# Charge extrapolation of a Heyrovsky barrier to constant potential

## Question

A neutral periodic cell of surface area $A$ holds a Pt(111) electrode with adsorbed hydrogen, covered by water that contains hydronium. The Heyrovsky step is

$$\mathrm{H^*+H_3O^+ + e^- \rightarrow H_2+H_2O+{}^*}.$$

Atoms and electrons are conserved in the cell, so the work function changes during the step. State 1 is the initial state. State 2 is either the transition state or the final state. The energies $E_1,E_2$, the work functions $\Phi_1,\Phi_2$ and the surface charges $q_1,q_2$ are known.

(a) Express the energy of the step in the cell through the charging curve of the interface.
(b) Find the energy of the same step at constant potential.
(c) Evaluate the result for a constant capacitance.
(d) Derive the transfer coefficient.
(e) Find how the finite-cell error depends on $A$.
(f) Apply the results to a model of the step on Pt(111).

## Conventions and premises

The number $q$ counts the positive elementary charges on the metal surface. The electrolyte carries the opposite charge $-q$, so the cell is neutral. The charge density in elementary charges per area is $\sigma=q/A$.

The work function $\Phi$ is the energy needed to take an electron from the Fermi level, across the interface, to a field-free reference point beyond the electrolyte layer. It is an energy, and $e>0$ is the elementary charge. A change $d\Phi$ corresponds to a change $dU=d\Phi/e$ of the electrode potential, so a larger $\Phi$ means a more positive electrode.

Differences are taken as state 2 minus state 1:

$$\Delta E=E_2-E_1,\qquad \Delta q=q_2-q_1,\qquad \Delta\Phi=\Phi_2-\Phi_1 .$$

With one hydronium ion as the sole countercharge, the metal starts at $q_1=-1$. The full step consumes the ion and one electron of the metal, so it ends at $q_2=0$ and has $\Delta q=+1$. The transition state is assigned a partial change $\Delta q^\ddagger$ between 0 and 1.

The derivation uses four premises.

1. **Separation.** The energy of the cell in arrangement $s$ is
$$E_s=\varepsilon_s+A\,w(q_s/A).$$
The local energy difference $\Delta\varepsilon=\varepsilon_2-\varepsilon_1$ and the charge difference $\Delta q$ depend on neither $A$ nor $\sigma$.
2. **Common charging curve.** The function $w(\sigma)$, the charging energy per area, is differentiable and is the same for all arrangements.
3. **Constant ionic energy.** The countercharge sits where the mean electrostatic potential equals that of the reference point. Its energy per unit charge is then a constant $\mu$.
4. **Fixed geometries.** The atomic arrangements of the initial, transition and final states do not change with potential.

Premise 3 fixes the slope of $w$. Raising $q$ by $dq$ removes $dq$ electrons from the metal, which costs $\Phi\,dq$, and changes the ionic countercharge, which costs $\mu\,dq$. Over a step the ionic part adds up to $\mu\,\Delta q$, which depends on neither $A$ nor $\sigma$. It is therefore counted in $\Delta\varepsilon$. What remains in $w$ obeys

$$\frac{d}{dq}\bigl[A\,w(q/A)\bigr]=w'(\sigma)=\Phi(\sigma).$$

## Solution

### (a) The step in the finite cell

Subtracting the energies of the two states gives

$$\Delta E=\Delta\varepsilon+A\left[w(q_2/A)-w(q_1/A)\right].$$

The bracket is the integral of its derivative. Since that derivative is the work function,

$$\boxed{\Delta E=\Delta\varepsilon+\int_{q_1}^{q_2}\Phi(q/A)\,dq .}$$

The charge $\Delta q$ is thus transferred at a work function that runs from $\Phi_1$ to $\Phi_2$.

### (b) The step at constant potential

Let the same single event take place on an interface of area $A'$ whose initial charge density is $\sigma$. The event changes the density by $\Delta q/A'$. This change vanishes as $A'\to\infty$, so the work function stays at $\Phi(\sigma)$. The energy of the step at constant potential is defined by this limit:

$$\Delta\Omega(\Phi)=\Delta\varepsilon+\lim_{A'\to\infty}A'\left[w\!\left(\sigma+\frac{\Delta q}{A'}\right)-w(\sigma)\right].$$

With $h=\Delta q/A'$, the second term is $\Delta q\,[w(\sigma+h)-w(\sigma)]/h$. As $h\to0$ the quotient becomes $w'(\sigma)=\Phi$. Hence

$$\boxed{\Delta\Omega(\Phi)=\Delta\varepsilon+\Delta q\,\Phi .}$$

The symbol $\Omega$ is justified by a second route, in which the finite cell exchanges charge with a reservoir. The reservoir is a very large interface of the same kind, held at $\Phi_1$.

- The step first runs in the isolated cell and costs $\Delta E$.
- The charge $\Delta q$, with its countercharge, then moves from the cell to the reservoir, which returns the cell to $q_1$.
- The charging energy of the cell changes by $-\int_{q_1}^{q_2}\Phi\,dq$.
- The charging energy of the reservoir changes by $+\Phi_1\Delta q$.
- The ionic terms $-\mu\,\Delta q$ and $+\mu\,\Delta q$ cancel.

The total is

$$\Delta E-\int_{q_1}^{q_2}\Phi\,dq+\Phi_1\Delta q=\Delta\varepsilon+\Phi_1\Delta q=\Delta\Omega(\Phi_1).$$

Both routes give the same energy. Eliminating $\Delta\varepsilon$ with part (a) leaves quantities of the finite cell:

$$\Delta\Omega(\Phi_1)=\Delta E-\int_{q_1}^{q_2}(\Phi-\Phi_1)\,dq,$$

$$\Delta\Omega(\Phi_2)=\Delta E+\int_{q_1}^{q_2}(\Phi_2-\Phi)\,dq .$$

These two equations hold for any charging curve that satisfies the premises.

### (c) Constant capacitance

Let $c$ be the capacitance per area, independent of charge and positive. Let $\Phi_0$ be the work function of the uncharged interface. The physical charge density is $e\sigma$, so the potential shifts by $e\sigma/c$ and the work function by $e$ times this amount:

$$\Phi(\sigma)=\Phi_0+\frac{e^2\sigma}{c}=\Phi_0+\frac{e^2q}{cA}.$$

The difference between the two states is

$$\Delta\Phi=\frac{e^2\,\Delta q}{cA}.$$

Now substitute $q=q_1+x$ in the first integral of part (b):

$$\int_{q_1}^{q_2}(\Phi-\Phi_1)\,dq=\int_0^{\Delta q}\frac{e^2x}{cA}\,dx=\frac{e^2(\Delta q)^2}{2cA}=\frac{\Delta q\,\Delta\Phi}{2}.$$

The second integral is

$$\int_{q_1}^{q_2}(\Phi_2-\Phi)\,dq=\Delta q\,\Delta\Phi-\frac{\Delta q\,\Delta\Phi}{2}=\frac{\Delta q\,\Delta\Phi}{2}.$$

The constant-potential energies at the two end points are therefore

$$\boxed{\Delta\Omega(\Phi_1)=\Delta E-\tfrac12\Delta q\,\Delta\Phi,\qquad
\Delta\Omega(\Phi_2)=\Delta E+\tfrac12\Delta q\,\Delta\Phi .}$$

The product $\Delta q\,\Delta\Phi=e^2(\Delta q)^2/(cA)$ does not depend on the sign of $\Delta q$. For nonzero $\Delta q$ it is positive, which gives the ordering

$$\Delta\Omega(\Phi_1)<\Delta E<\Delta\Omega(\Phi_2).$$

The mean of the two end-point energies is $\Delta E$. Because $\Delta\Omega$ is linear in $\Phi$,

$$\Delta E=\Delta\Omega\!\left(\frac{\Phi_1+\Phi_2}{2}\right).$$

The uncorrected cell energy is thus the constant-potential energy at the mean work function of the two states.

### (d) Slope and transfer coefficient

Subtracting the two boxed results of part (c) gives

$$\Delta\Omega(\Phi_2)-\Delta\Omega(\Phi_1)=\Delta q\,\Delta\Phi .$$

Part (b) shows that $\Delta\Omega$ is a straight line in $\Phi$, so this secant slope is also the derivative:

$$\boxed{\frac{d\,\Delta\Omega}{d\Phi}=\Delta q .}$$

One finite-cell calculation therefore fixes the whole line:

$$\Delta\Omega(\Phi)=\Delta E-\tfrac12\Delta q\,\Delta\Phi+\Delta q\,(\Phi-\Phi_1).$$

For the barrier, state 2 is the transition state. Take the rate constant as

$$k=\nu\exp\!\left[-\frac{\Delta\Omega^\ddagger(\Phi)}{k_BT}\right],$$

where the prefactor $\nu$ contains the activation entropy and is independent of $\Phi$. The cathodic transfer coefficient is defined by the relative fall of the rate constant as the electrode becomes more positive:

$$\alpha=-k_BT\,\frac{d\ln k}{d\Phi}=\frac{d\,\Delta\Omega^\ddagger}{d\Phi}=\Delta q^\ddagger .$$

The transfer coefficient is the part of the electron's charge that has left the metal surface when the transition state is reached.

The reverse barrier at the same potential is $\Delta\Omega^\ddagger-\Delta\Omega$, where $\Delta\Omega$ belongs to the full step with $\Delta q=1$. Its slope is $\Delta q^\ddagger-1$. The reverse transfer coefficient, defined with the opposite sign, is $1-\alpha$, so the two coefficients add up to 1.

**Consistency check.** Split a step into two parts with charge changes $a$ and $b$, and write $\kappa=e^2/(cA)$. At the common potential $\Phi_1$, the first part has the correction $-\kappa a^2/2$. The second part starts in the cell at $\Phi_1+\kappa a$. Its correction is $-\kappa b^2/2$ to reach constant potential at that point, and a further $-\kappa ab$ to shift it to $\Phi_1$. The sum is

$$-\frac{\kappa}{2}\left(a^2+b^2+2ab\right)=-\frac{\kappa}{2}(a+b)^2,$$

which is the correction of the undivided step. Energies of successive parts may thus be added once they refer to the same potential.

### (e) Dependence on cell size

Used as an estimate of the energy at constant $\Phi_1$, the cell energy has the error

$$\boxed{\Delta E-\Delta\Omega(\Phi_1)=\frac{e^2(\Delta q)^2}{2cA}.}$$

At fixed $c$ and $\Delta q$ the error falls as $1/A$. Two ways of enlarging the cell must be distinguished.

**Fixed charge density.** Let the area and the initial charge both grow by a factor $n$, while a single event takes place. Then $\Phi_1$ is unchanged, and

$$\Delta E(nA)=\Delta\Omega(\Phi_1)+\frac{e^2(\Delta q)^2}{2cnA}.$$

Cells of areas $A$ and $nA$ with $n>1$ give the limit without knowledge of $c$ or $\Delta q$:

$$\Delta\Omega(\Phi_1)=\frac{n\,\Delta E(nA)-\Delta E(A)}{n-1}.$$

**Fixed number of ions.** Let the area grow while the cell keeps one hydronium ion. Now $\Phi_1=\Phi_0-e^2/(cA)$ moves with the area. For the full step, the integral of part (a) from $-1$ to $0$ gives

$$\Delta E(A)=\Delta\varepsilon+\Phi_0-\frac{e^2}{2cA}=\Delta\Omega(\Phi_0)-\frac{e^2}{2cA}.$$

This series approaches the energy at the work function of the uncharged interface. Its limit is not the energy at the $\Phi_1$ of the first cell.

### (f) Numerical illustration: the Heyrovsky step on Pt(111)

The model cell has an assumed area of 1.2 nm² and an assumed capacitance of 0.2 F m⁻². It contains one hydronium ion, so $q_1=-1$. The uncharged interface is assumed to have the compiled work function of the Pt(111) surface, 5.91 eV (Tran 2019).

Three further quantities are assumed in place of computed cell data: a charge change of 0.6 at the transition state, a cell barrier of 0.75 eV and a cell reaction energy of −0.25 eV. The energies below are therefore results of the model.

**Work functions.** One elementary charge shifts the work function by $e^2/(cA)$ = 0.668 eV. The initial state has $\Phi_1=\Phi_0-e^2/(cA)$ = 5.242 eV. The transition state has 5.643 eV. The final state is uncharged and has $\Phi_0$.

**Extrapolation.** The formulas of part (c) give the following values, where $\Phi_2$ is the work function of the transition state in the first column and of the final state in the second.

| Quantity | Initial to transition state | Initial to final state |
|---|---:|---:|
| $\Delta q$ | 0.6 | 1 |
| $\Delta E$ (eV) | 0.75 | −0.25 |
| $\Delta\Phi$ (eV) | 0.401 | 0.668 |
| $\Delta q\,\Delta\Phi/2$ (eV) | 0.120 | 0.334 |
| $\Delta\Omega(\Phi_1)$ (eV) | 0.630 | -0.584 |
| $\Delta\Omega(\Phi_2)$ (eV) | 0.870 | 0.084 |

The step is downhill in energy at constant $\Phi_1$ and uphill at constant $\Phi_0$. The sign of the reaction energy thus depends on the potential to which it refers.

**Barrier at zero reaction energy.** The reaction energy has slope 1, so it vanishes at $\Phi_n=\Phi_1-\Delta\Omega(\Phi_1)$ = 5.826 eV. The barrier has slope $\alpha$ = 0.6. At $\Phi_n$ it is $\Delta\Omega^\ddagger(\Phi_1)+\alpha(\Phi_n-\Phi_1)$ = 0.980 eV.

The work function $\Phi$ is varied in the plot of the barrier and the reaction energy at constant potential, with the cell area held at 1.2 nm², the capacitance at 0.2 F m⁻² and the charge change of the transition state at 0.6. Both energies rise linearly, the reaction energy more steeply, and it changes sign at $\Phi_n$ = 5.826 eV. The points are the uncorrected cell energies, each of which lies on its line at the mean work function of the two states.

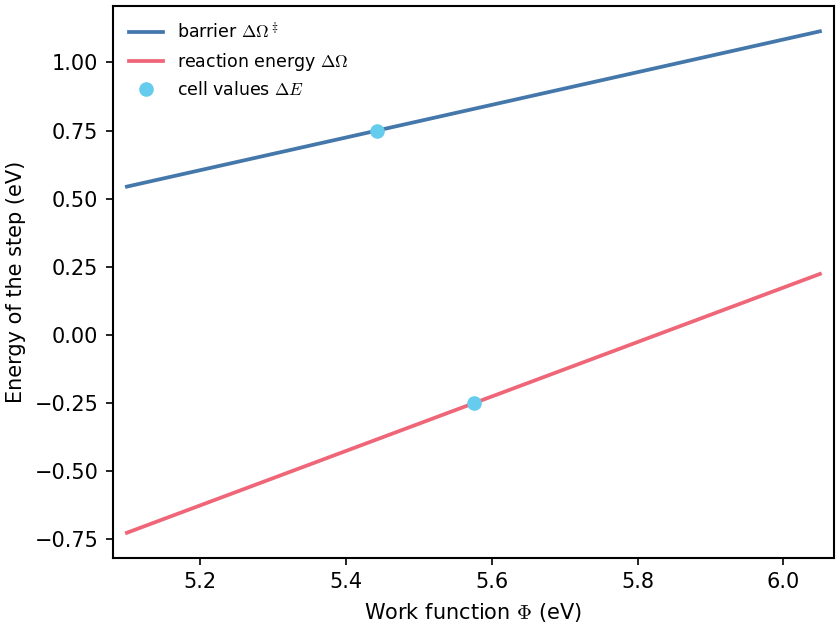

**Effect on the rate.** Suppose the uncorrected cell barrier were used as the barrier at constant $\Phi_1$. At 300 K the rate constant would be too small by the factor $\exp[\Delta q^\ddagger\Delta\Phi/(2k_BT)]$ = 104.

**Effect of cell size.** A cell of four times the area with the same initial charge density has a quarter of the error. Its uncorrected barrier is 0.660 eV, compared with the constant-potential value of **0.630 eV at $\Phi_1$ = 5.242 eV**.